# Mechanical gain over static etching with parallel dissolution

## Statement

A metal surface in a reactive slurry is partly bare and partly covered by a reacted layer. The layer forms on bare sites with rate coefficient $k_1$. It leaves covered sites along two parallel paths: abrasion, with coefficient $k_2$, and dissolution, with coefficient $k_3$. Each coefficient is a flux, in metal atoms per area and time, that the process would carry if all sites were available to it. Let $k_1>0$, $k_2\ge 0$, $k_3\ge 0$, and write

$$K=k_1+k_2+k_3 .$$

In the steady state the metal flux leaving the polished surface is

$$J_p=\frac{k_1(k_2+k_3)}{k_1+k_2+k_3}.$$

The same surface in the same slurry without abrasion loses metal by static etching at

$$J_s=\frac{k_1k_3}{k_1+k_3}.$$

The mechanical gain is the difference of the two:

$$\boxed{\;\Delta J=J_p-J_s=\frac{k_1^2\,k_2}{(k_1+k_3)(k_1+k_2+k_3)}\;}$$

For $k_3>0$ the ratio of the two fluxes is

$$\frac{J_p}{J_s}=1+\frac{k_1k_2}{k_3(k_1+k_2+k_3)} .$$

For $k_2>0$ and $k_3>0$ the gain is smaller than the flux $A$ carried off by abrasion. With $\theta_s=k_1/(k_1+k_3)$, the covered fraction in static etching, the two are related by

$$\Delta J=\theta_s A .$$

## Premises

1. Every site is either bare or covered. The covered fraction is $\theta$, and the bare fraction is $1-\theta$.
2. The layer on a fully covered surface contains $\Gamma$ metal atoms per area. Forming it on a site binds that site's share of metal atoms, and removing it releases the same share.
3. Formation occurs on bare sites at the flux $k_1(1-\theta)$. Abrasion and dissolution act on covered sites at the fluxes $k_2\theta$ and $k_3\theta$. Both turn a covered site into a bare one.
4. Metal leaves the surface through these two paths. Direct dissolution of bare metal and abrasion of bare metal are excluded.
5. The coefficients are constant in time, and $k_1$ and $k_3$ have the same values with and without abrasion. Static etching is therefore the case $k_2=0$.

## Proof

**Balance of the layer.** By premises 2 and 3, the metal held in the layer changes by formation minus the two losses:

$$\Gamma\frac{d\theta}{dt}=k_1(1-\theta)-(k_2+k_3)\theta=k_1-K\theta .$$

**Steady coverage.** Setting the right side to zero gives one value, because $K>0$:

$$\theta_p=\frac{k_1}{K}.$$

The balance is linear. From an initial coverage $\theta_0$ its solution is

$$\theta(t)=\theta_p+(\theta_0-\theta_p)\,e^{-t/\tau},\qquad \tau=\frac{\Gamma}{K}.$$

Differentiation confirms this: $\Gamma\,d\theta/dt=-K(\theta-\theta_p)=k_1-K\theta$. The exponential tends to zero, so every initial coverage leads to $\theta_p$.

**Polishing flux.** By premise 4 the metal leaves at $(k_2+k_3)\theta$. Inserting the steady coverage gives

$$J_p=(k_2+k_3)\theta_p=\frac{k_1(k_2+k_3)}{K}.$$

**Static flux.** By premise 5, setting $k_2=0$ in the coverage and in the flux gives

$$\theta_s=\frac{k_1}{k_1+k_3},\qquad J_s=k_3\theta_s=\frac{k_1k_3}{k_1+k_3}.$$

**Difference.** Over the common denominator,

$$J_p-J_s=k_1\,\frac{(k_2+k_3)(k_1+k_3)-k_3(k_1+k_2+k_3)}{(k_1+k_3)K}.$$

The two products in the numerator expand to

$$(k_2+k_3)(k_1+k_3)=k_1k_2+k_2k_3+k_1k_3+k_3^2,$$

$$k_3(k_1+k_2+k_3)=k_1k_3+k_2k_3+k_3^2.$$

Their difference is $k_1k_2$. Multiplication by the prefactor $k_1$ yields the boxed result. Division of that result by $J_s$ yields

$$\frac{\Delta J}{J_s}=\frac{k_1^2k_2}{(k_1+k_3)K}\,\frac{k_1+k_3}{k_1k_3}=\frac{k_1k_2}{k_3K},$$

which proves the stated ratio. $\blacksquare$

## Why the gain is smaller than the abraded flux

The abraded flux in the steady state is

$$A=k_2\theta_p=\frac{k_1k_2}{K}.$$

Comparison with the boxed result gives $\Delta J=A\,k_1/(k_1+k_3)=\theta_sA$. The factor $\theta_s$ has a direct kinetic meaning, which follows from the coverage deficit $\delta=\theta_s-\theta$.

Substitute $\theta=\theta_s-\delta$ into the balance and use the static condition $k_1(1-\theta_s)=k_3\theta_s$. The result is

$$\Gamma\frac{d\delta}{dt}=k_2\theta-(k_1+k_3)\delta .$$

Abrasion is thus the source of the deficit, and the static processes repair it. One abraded metal atom per area adds $1/\Gamma$ to $\delta$. Because the equation is linear in $\delta$ for a given source $k_2\theta$, this contribution decays as $e^{-(k_1+k_3)t/\Gamma}$. While it lasts, it lowers the dissolution flux by $k_3$ times its value. The dissolution lost per abraded atom is therefore

$$\int_0^\infty \frac{k_3}{\Gamma}\,e^{-(k_1+k_3)t/\Gamma}\,dt=\frac{k_3}{k_1+k_3}=1-\theta_s .$$

Each abraded atom adds one atom to the removal and cancels $1-\theta_s$ atoms of dissolution. The net gain is $\theta_s$ atoms, in agreement with the algebra.

It follows that subtracting the static flux from the polishing flux gives $\theta_sA$, not $A$. For $k_2>0$ and $k_3>0$ this difference underestimates the abraded flux.

## Dependence on the three coefficients

**Abrasion.** Since $J_s$ does not contain $k_2$,

$$\frac{\partial \Delta J}{\partial k_2}=\frac{\partial J_p}{\partial k_2}
=k_1\frac{K-(k_2+k_3)}{K^2}=\frac{k_1^2}{K^2}=\theta_p^2 .$$

The gain rises with $k_2$, but its slope falls as abrasion lowers the coverage. Its limit is

$$\lim_{k_2\to\infty}\Delta J=\frac{k_1^2}{k_1+k_3}.$$

Half of this limit is reached at $k_2=k_1+k_3$, where $k_2/K=1/2$.

**Dissolution.** The polishing flux depends on $k_2$ and $k_3$ through their sum, so its derivative with respect to $k_3$ is also $\theta_p^2$. The corresponding derivative of $J_s$ is $k_1^2/(k_1+k_3)^2=\theta_s^2$. Hence

$$\frac{\partial \Delta J}{\partial k_3}=\theta_p^2-\theta_s^2 .$$

For $k_2>0$ the polished coverage is below the static one, and this derivative is negative. A more soluble layer raises both fluxes, but it raises the static flux more and so reduces the mechanical gain.

**Formation.** For $k_2>0$ the logarithmic derivative is

$$\frac{\partial\ln\Delta J}{\partial k_1}=\frac{2}{k_1}-\frac{1}{k_1+k_3}-\frac{1}{K}.$$

The second term is at most $1/k_1$ in magnitude, and the third is smaller than $1/k_1$. The derivative is positive, so faster layer formation raises the gain.

## Coefficients from measured fluxes

Let $k_2=\kappa x$, where $x>0$ is a known abrasion setting and $\kappa>0$ is constant. Let $k_1$ and $k_3$ be independent of $x$. The reciprocal of the boxed result is

$$\frac{1}{\Delta J}=\frac{k_1+k_3}{k_1^2}+\frac{1}{\kappa\theta_s^2}\,\frac{1}{x}.$$

A plot of $1/\Delta J$ against $1/x$ is a straight line with intercept $B=(k_1+k_3)/k_1^2$ and slope $m=1/(\kappa\theta_s^2)$. Adding the reciprocal intercept to the static flux gives

$$J_s+\frac1B=\frac{k_1k_3+k_1^2}{k_1+k_3}=k_1 .$$

The static formula, solved for $k_3$, then gives

$$k_3=\frac{k_1J_s}{k_1-J_s}=k_1J_sB,$$

because $k_1-J_s=1/B$. Finally $\theta_s=1-J_s/k_1=1/(Bk_1)$, and the slope yields

$$\kappa=\frac{1}{m\theta_s^2}=\frac{B^2k_1^2}{m}.$$

The static flux and the straight line together determine all three coefficients.

## Consequence for a surface step

Consider a raised region that is abraded and a neighbouring recess that is not. Both have the same $k_1$ and $k_3$, and $k_2$ stays constant on the raised region until the step is gone. Let $n$ be the number of metal atoms per volume of metal. The step height $h$ is the difference in metal content per area divided by $n$, with metal bound in the layer included.

In the steady state the raised region loses $J_p$ and the recess loses $J_s$, so

$$\frac{dh}{dt}=-\frac{\Delta J}{n}.$$

The mechanical gain is the flux that levels the step. A step of initial height $h_0$ disappears after

$$T=\frac{nh_0}{\Delta J}.$$

During this time the recess loses the thickness

$$\ell=\frac{J_sT}{n}=h_0\frac{J_s}{\Delta J}=h_0\frac{k_3K}{k_1k_2}
=h_0\frac{k_3}{k_1}\left(1+\frac{k_1+k_3}{k_2}\right).$$

Stronger abrasion reduces this loss towards the limit $h_0k_3/k_1$. Reducing the limit itself requires a smaller ratio of dissolution to formation.

If the raised region starts with the static coverage, its approach to the steady state releases an additional amount of metal. Its thickness is

$$s=\frac{k_2+k_3}{n}\int_0^\infty(\theta_s-\theta_p)e^{-t/\tau}dt
=\frac{\Gamma}{n}\,\frac{k_1k_2(k_2+k_3)}{(k_1+k_3)K^2}.$$

Here the coverage difference $\theta_s-\theta_p=k_1k_2/[(k_1+k_3)K]$ and $\tau=\Gamma/K$ were inserted.

## Numerical illustration: molybdenum model in a peroxide slurry

The model represents a molybdenum film whose surface is oxidised by peroxide and whose oxide is soluble in the slurry. All kinetic parameters are assumed, so the results belong to the model and are not measured properties of molybdenum.

Define thickness rates $r_i=k_i/n$. Both $J_p$ and $\Delta J$ scale by a common factor when all three coefficients do, and so does $J_s$. The formulas therefore hold with every $k_i$ replaced by $r_i$ and every flux replaced by a removal rate.

The assumed values are:

- oxide formation, $r_1=$ 4 nm/s
- abrasion, $r_2=$ 2 nm/s
- dissolution, $r_3=$ 0.4 nm/s
- metal content of a full oxide layer, expressed as metal thickness, $\Gamma/n=$ 0.5 nm

The initial step height is given as $h_0=$ 80 nm.

**Coverages.** The static coverage is $\theta_s=r_1/(r_1+r_3)=$ 0.909. Abrasion lowers it to $\theta_p=r_1/(r_1+r_2+r_3)=$ 0.625.

**Removal rates.** The formulas give the following values.

| Quantity | Formula | Value in nm/s |
|---|---|---|
| Polishing rate | $r_1(r_2+r_3)/(r_1+r_2+r_3)$ | 1.50 |
| Static etch rate | $r_1r_3/(r_1+r_3)$ | 0.364 |
| Mechanical gain | $r_1^2r_2/[(r_1+r_3)(r_1+r_2+r_3)]$ | 1.14 |
| Abraded part | $r_1r_2/(r_1+r_2+r_3)$ | 1.25 |

The polishing rate is 4.12 times the static rate. The abraded part exceeds the mechanical gain by 0.114 nm/s, which is the dissolution suppressed by the lower coverage.

The mechanical gain is compared with the abraded part, and the polishing rate with the static etch rate, as $r_3$ varies at fixed $r_1=$ 4 nm/s and $r_2=$ 2 nm/s. Without dissolution the gain equals the abraded part. As $r_3$ grows, both decrease, but the gain falls faster because the static rate climbs towards the polishing rate.

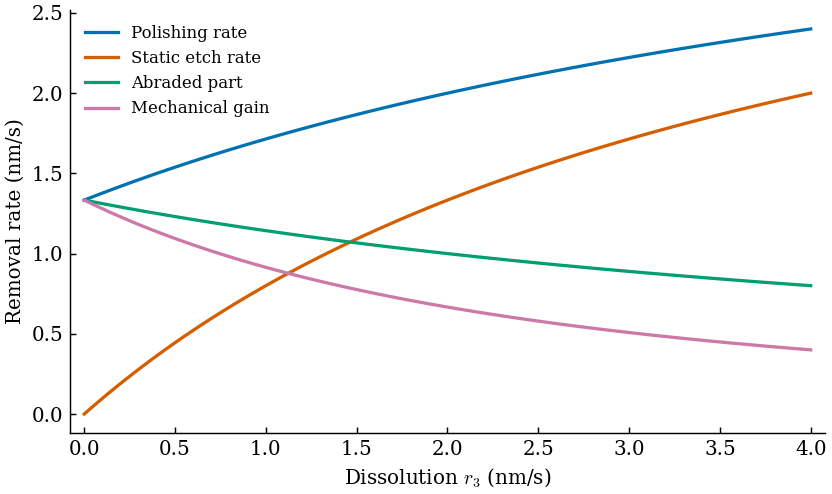

**Levelling.** At the steady rates the step disappears after $T=$ 70.4 s. The recess meanwhile loses $\ell=$ 25.6 nm. With the same chemistry, the limit of strong abrasion would be 8 nm.

**Initial transient.** The coverage relaxes with $\tau=$ 0.0781 s. Starting from static coverage, the transient releases an additional $s=$ 0.0533 nm from the raised region, less than one thousandth of the initial step height.